## Correlated number and mobility fluctuations in an FD-SOI transistor: why is the bracket squared, and which capacitance goes in it?

I am working through low-frequency noise in an n-channel fully depleted silicon-on-insulator transistor. Electrons hop between the channel and traps in the front gate oxide. A trapped electron shifts the flat-band voltage, and it also scatters the electrons that remain in the channel. The formula I was given is

$$\frac{S_{I_d}}{I_d^2}=\left(\frac{g_m}{I_d}\right)^2 S_{V_{fb}}\left(1+\alpha\mu C_{ox}\frac{I_d}{g_m}\right)^2 .$$

Three things bother me:

1. There are two noise mechanisms, so why don't I add two noise powers?
2. Where does the plus sign come from, and can it be a minus?
3. The film also couples to a back gate through the buried oxide. Is $C_{ox}$ still the front-gate capacitance alone?

I would like a derivation that starts from electrostatics, and one worked set of numbers.

---

## Answer

There is one random variable here, the number of filled traps. It acts on the current along two paths, so the two current changes are added first and the sum is squared afterwards. The sign follows from whether capture creates or removes a charged scatterer. The capacitance is the front one, because it converts trapped charge into a front-gate voltage shift; the back gate enters through $g_m$.

### Premises and conventions

- The device is n-channel, with $I_d>0$, $g_m>0$ and $q>0$ the elementary charge. Front gate, back gate, source and drain are held at fixed voltages while the traps fluctuate.
- The drain voltage is small enough for the linear conductance to apply. The unperturbed channel is then uniform over its width $W$ and length $L$. Edge effects are left out.
- $N_t$ is the number of filled traps per area. The traps lie in the plane between front oxide and film; a section below moves that plane into the oxide.
- The film and the current follow a change of $N_t$ without delay at the frequencies considered.
- Fluctuations are small, so first order in $\delta N_t$ is kept.
- Scattering rates add (Matthiessen's rule), and charged traps contribute $\alpha q$ times their areal density to $1/\mu$, with constant $\alpha$. Since $1/\mu$ has the unit V s/m² and charge per area has the unit C/m², $\alpha$ has the unit V s/C.
- $g_m=\partial I_d/\partial V_g$ is taken at fixed trap occupancy.
- $S_X(f)$ is the one-sided power spectral density of $\delta X(t)$.

### Step 1: the mean trap density is what the current sees

Traps switch at separate places, so the sheet conductivity changes locally, $\sigma(\mathbf r)=\sigma_0+\delta\sigma(\mathbf r)$. The power dissipated in the channel is

$$I_dV_d=\int \sigma\,|\mathbf E|^2\,dA .$$

The unperturbed field has magnitude $E_0=V_d/L$ and points along the channel, which I call the $x$ direction. To first order,

$$V_d\,\delta I_d=E_0^2\int\delta\sigma\,dA+2\sigma_0E_0\int\delta E_x\,dA .$$

The contacts hold the total voltage fixed, so $\int_0^L\delta E_x\,dx=0$ along every line from source to drain. The second integral vanishes. With $I_d=\sigma_0WV_d/L$ this leaves

$$\frac{\delta I_d}{I_d}=\frac{1}{WL}\int\frac{\delta\sigma}{\sigma_0}\,dA .$$

The relative current change is the area average of the relative conductivity change.

Next, $\delta\sigma$ has to be tied to the traps. In linear response,

$$\delta\sigma(\mathbf r)=\int K(\mathbf r-\mathbf r')\,\delta N_t(\mathbf r')\,d^2r' .$$

The kernel depends on the relative position because the unperturbed channel is uniform. Integrating over $\mathbf r$ gives the same weight $\int K\,d^2r$ for every trap position. That weight is the response $d\sigma/dN_t$ to a uniform change of trap density. Hence

$$\langle\delta\sigma\rangle=\frac{d\sigma}{dN_t}\,\langle\delta N_t\rangle .$$

From here on, $\delta N_t$ means the area average, and a uniform sheet of trapped charge can be used for the electrostatics.

### Step 2: trapped charge acts as a front-gate voltage shift

Let $\psi_s$ be the potential at the front surface of the film, $t_{ox}$ the oxide thickness, $\varepsilon_{ox}$ its permittivity and $C_{ox}=\varepsilon_{ox}/t_{ox}$. The work-function difference, written as a voltage, is $\phi_{ms}$. The field in the oxide, counted positive from gate to film, is

$$E_{ox}=\frac{V_g-\phi_{ms}-\psi_s}{t_{ox}} .$$

The interface carries the charge per area $Q_{ox}=Q_f-qN_t$, where $Q_f$ does not fluctuate. Gauss's law across the interface gives the displacement entering the film:

$$D_s=\varepsilon_{ox}E_{ox}+Q_{ox}=C_{ox}\left(V_g-V_{fb}-\psi_s\right),\qquad V_{fb}=\phi_{ms}-\frac{Q_{ox}}{C_{ox}} .$$

This equation defines $V_{fb}$ for the front gate: at $V_g=V_{fb}$ and $\psi_s=0$, no field enters the film.

Everything behind the interface, namely Poisson's equation in the film, the buried oxide and the back-gate voltage, contains neither $V_g$ nor $N_t$. The two quantities therefore reach the film in the single combination

$$u=V_g-V_{fb} .$$

The channel charge per area, with magnitude $Q_i$, is a function $Q_i(u)$ at fixed back-gate voltage. A change of trap filling gives

$$\delta V_{fb}=\frac{q\,\delta N_t}{C_{ox}},\qquad \delta u=-\delta V_{fb} .$$

This settles the third question. The conversion from trapped charge to $V_{fb}$ contains $C_{ox}$ of the front oxide. The film and the buried oxide shape the function $Q_i(u)$, and so they appear in $g_m$.

### Step 3: trapped charge also changes the mobility

Let $N_c$ be the density of *charged* traps. Matthiessen's rule reads

$$\frac1\mu=\frac{1}{\mu_r(u)}+\alpha qN_c .$$

Here $\mu_r(u)$ collects all other scattering. It may depend on the field in the film, and that field is set by $u$.

Two kinds of electron trap have to be distinguished:

- **Acceptor-like:** neutral when empty, negative when filled. Then $N_c=N_t$, and capture creates a scatterer.
- **Donor-like:** positive when empty, neutral when filled. With $N_D$ traps per area, $N_c=N_D-N_t$, and capture removes a scatterer.

Both cases are covered by $\delta N_c=s\,\delta N_t$, with $s=+1$ for acceptor-like and $s=-1$ for donor-like traps. At fixed $u$, differentiating $1/\mu$ gives $-\delta\mu/\mu^2=s\alpha q\,\delta N_t$, so

$$\left.\frac{\delta\mu}{\mu}\right|_u=-s\,\alpha\mu q\,\delta N_t .$$

The $\mu$ on the right is the total mobility at the operating point, since it comes from differentiating the total $1/\mu$.

The charge in the oxide changes by $-q\,\delta N_t$ for both kinds of trap. The voltage shift of Step 2 therefore has the same sign for both, while the mobility change at fixed $u$ does not.

### Step 4: add the two current changes

The drain current is

$$I_d=\frac WL\,V_d\,\mu\,Q_i(u) .$$

It depends on trap filling through $u$ and, at fixed $u$, through the Coulomb term in $\mu$. The total first-order change is

$$\delta I_d=\frac{\partial I_d}{\partial u}\,\delta u+I_d\left.\frac{\delta\mu}{\mu}\right|_u .$$

At fixed trap occupancy $V_{fb}$ is constant, so $\partial I_d/\partial u=\partial I_d/\partial V_g=g_m$. This $g_m$ contains the gate dependence of $\mu_r$ as well as that of $Q_i$. A field-dependent mobility thus needs no extra term.

Inserting Steps 2 and 3,

$$\frac{\delta I_d}{I_d}=-\frac{g_m}{I_d}\,\delta V_{fb}-s\,\alpha\mu q\,\delta N_t .$$

Now $q\,\delta N_t=C_{ox}\,\delta V_{fb}$ expresses both terms through the same variable:

$$\frac{\delta I_d}{I_d}=-\frac{g_m}{I_d}\left(1+s\,\alpha\mu C_{ox}\frac{I_d}{g_m}\right)\delta V_{fb} .$$

For an acceptor-like trap, capture makes $\delta V_{fb}$ positive. The drop in $u$ lowers the current because $g_m>0$, and the added Coulomb scattering lowers it further. That is the plus sign.

### Step 5: from fluctuation to spectrum

The last equation has the form $\delta I_d(t)/I_d=-c\,\delta V_{fb}(t)$, with $c$ constant in time. The autocorrelation function of the left side is $c^2$ times that of $\delta V_{fb}$. By the Wiener–Khinchin theorem for stationary fluctuations, the spectra have the same ratio. For acceptor-like traps, $s=+1$, this is the result:

$$\boxed{\frac{S_{I_d}}{I_d^2}=\left(\frac{g_m}{I_d}\right)^2S_{V_{fb}}\left(1+\alpha\mu C_{ox}\frac{I_d}{g_m}\right)^2}$$

For donor-like traps the plus in the bracket becomes a minus.

To see what adding powers would miss, write $r=\alpha\mu C_{ox}I_d/g_m$ and expand:

$$(1+s\,r)^2=1+r^2+2s\,r .$$

The first term is the noise through the flat-band shift and the second is the noise through Coulomb scattering by the traps. The third is twice their cross-spectrum. It would vanish for two independent sources; here both contributions are multiples of one $\delta V_{fb}(t)$, so it stays. In the donor-like case the two contributions cancel at $r=1$.

Dividing by $g_m^2$ instead of $I_d^2$ gives the form referred to the gate,

$$\frac{\sqrt{S_{I_d}}}{g_m}=\sqrt{S_{V_{fb}}}\left(1+\alpha\mu C_{ox}\frac{I_d}{g_m}\right).$$

If $S_{V_{fb}}$ and $\alpha\mu$ stay constant over a gate sweep, plotting the left side against $I_d/g_m$ gives a straight line. Its slope divided by its intercept is $\alpha\mu C_{ox}$.

### If the traps sit deeper in the oxide

Border traps lie at some distance from the film. Put them all in one plane at depth $z<t_{ox}$, measured from the film, and leave the fixed charge at the interface. Let $D$ be the displacement between the trap plane and the film. On the gate side of the plane it is $D+qN_t$. The potential drop across the oxide is

$$V_g-\phi_{ms}-\psi_s=\frac{(D+qN_t)(t_{ox}-z)}{\varepsilon_{ox}}+\frac{Dz}{\varepsilon_{ox}}=\frac{D}{C_{ox}}+\left(1-\frac z{t_{ox}}\right)\frac{qN_t}{C_{ox}} .$$

The fixed charge adds a constant to the displacement entering the film. The fluctuation of the flat-band voltage is therefore

$$\delta V_{fb}=\left(1-\frac z{t_{ox}}\right)\frac{q\,\delta N_t}{C_{ox}} .$$

Step 4 goes through with $q\,\delta N_t=C_{ox}\,\delta V_{fb}/(1-z/t_{ox})$. The boxed formula keeps its form, with $\alpha$ replaced by $\alpha/(1-z/t_{ox})$, where $\alpha$ is now the scattering coefficient for that depth. Traps at several depths share one bracket if this quotient is the same for all of them.

### $I_d/g_m$ for a simple FD-SOI film

To put in numbers, $I_d/g_m$ is needed. Take a model film with these further premises: the film is undoped, the channel is a charge sheet at the front interface, its electrons obey Boltzmann statistics, and $\mu_r$ does not depend on $u$.

From the front interface to the back gate, the film (thickness $t_{Si}$) and the buried oxide (thickness $t_b$) are in series:

$$C_b=\left(\frac{t_{Si}}{\varepsilon_{Si}}+\frac{t_b}{\varepsilon_b}\right)^{-1}.$$

Let $v$ be the back-gate voltage minus its own flat-band voltage. Gauss's law for the channel sheet is

$$C_{ox}(u-\psi_s)+C_b(v-\psi_s)=Q_i,\qquad Q_i=Q_0\,e^{\psi_s/\phi_t},\qquad \phi_t=\frac{k_BT}{q} .$$

Differentiate at fixed $v$ and use $d\psi_s=\phi_t\,dQ_i/Q_i$:

$$C_{ox}\,du=\left[1+\frac{(C_{ox}+C_b)\phi_t}{Q_i}\right]dQ_i .$$

With $\mu$ constant at fixed occupancy, $I_d/g_m=Q_i/(dQ_i/du)$, and therefore

$$\frac{I_d}{g_m}=\frac{Q_i+(C_{ox}+C_b)\phi_t}{C_{ox}} .$$

The back gate appears here, as announced. Inserting this into the boxed formula gives

$$\frac{S_{I_d}}{I_d^2}=S_{V_{fb}}C_{ox}^2\left[\frac{1}{Q_i+(C_{ox}+C_b)\phi_t}+\alpha\mu\right]^2 .$$

At constant $S_{V_{fb}}$, $\alpha$ and $\mu$, the relative noise falls as $Q_i$ grows. Within the model it tends to the floor $S_{V_{fb}}(\alpha\mu C_{ox})^2$, which is due to mobility fluctuations.

### Numerical illustration

Take a model transistor at 300 K with $W$ = 1000 nm, $L$ = 1000 nm and $V_d$ = 5 mV. The front oxide is 3 nm thick, the silicon film 7 nm and the buried oxide 25 nm. The operating point is a channel density of 2 × 10¹² cm⁻².

The static relative permittivity of silicon is 11.7 at 300 K (compiled value, Ioffe Institute). The other parameters are assumed:

- relative permittivity 10 for the front oxide and 4 for the buried oxide;
- total mobility $\mu$ = 200 cm²/(V s);
- scattering coefficient $\alpha$ = 10⁴ V s/C, for acceptor-like traps at the front interface;
- $S_{V_{fb}}$ = 10⁻¹¹ V²/Hz at 10 Hz.

The formulas above then give:

| Quantity | Value |
|---|---|
| $C_{ox}$ | 0.0295 F/m² |
| $C_b$ | 0.00129 F/m² |
| $\phi_t$ | 25.9 mV |
| $I_d$ | 3.20 × 10⁻⁷ A |
| $I_d/g_m$ | 0.136 V |
| $r=\alpha\mu C_{ox}I_d/g_m$ | 0.800 |
| $(1+r)^2$ | 3.24 |
| $S_{I_d}/I_d^2$ | 1.76 × 10⁻⁹ Hz⁻¹ |
| $S_{I_d}$ | 1.81 × 10⁻²² A²/Hz |

Adding the two noise powers as if they were independent would replace the factor 3.24 by $1+r^2$ = 1.64. Donor-like traps with the same parameters would give $(1-r)^2$ = 0.0399.

The plot below shows the relative current noise at 10 Hz against the channel density $Q_i/q$ for acceptor-like traps, with $S_{V_{fb}}$, $\alpha$, $\mu$ and the layer thicknesses held at the values above. Adding the two powers underestimates the correlated result over the whole range. At high density the flat-band contribution alone drops below the mobility floor, while the correlated noise stays above the floor and approaches it.

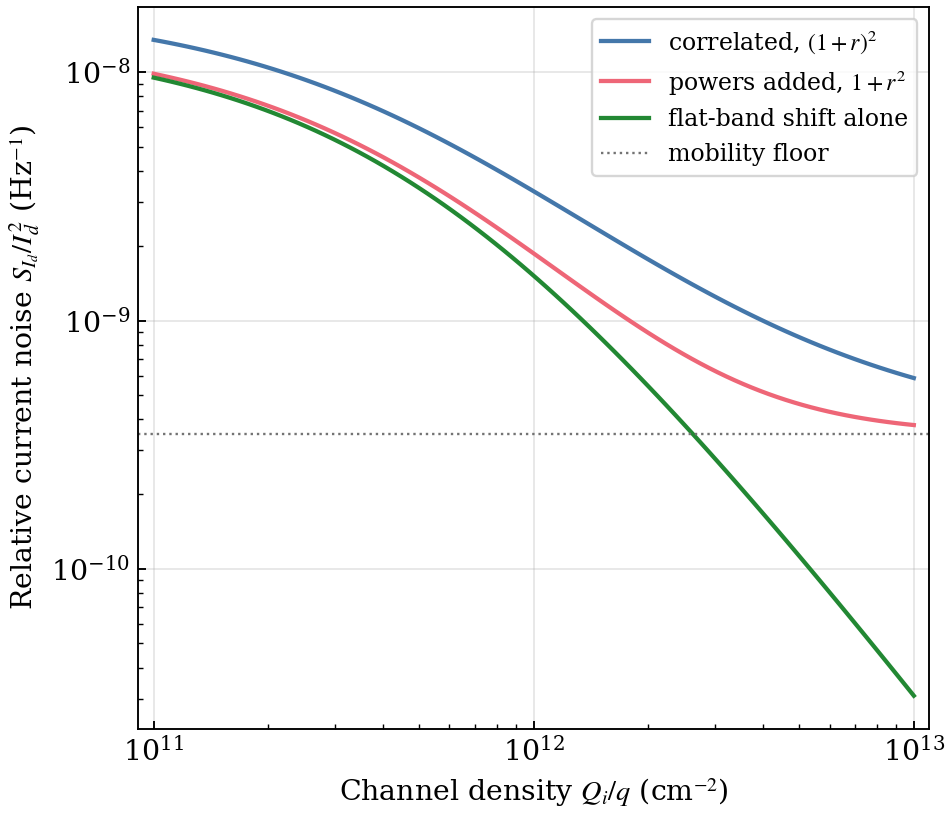

The bracket can be checked without linearising. Let one more acceptor-like trap capture an electron, so that $N_t$ rises by $1/(WL)$. Solving the charge equation again at the shifted $u$, and recomputing $\mu$ from Matthiessen's rule, lowers the current by the fraction 7.21 × 10⁻⁵. The first-order expression

$$\frac{q}{WLC_{ox}}\,\frac{g_m}{I_d}\,(1+r)$$

gives 7.21 × 10⁻⁵. For these assumed parameters, the model transistor has a relative current noise of 1.76 × 10⁻⁹ Hz⁻¹ at 10 Hz.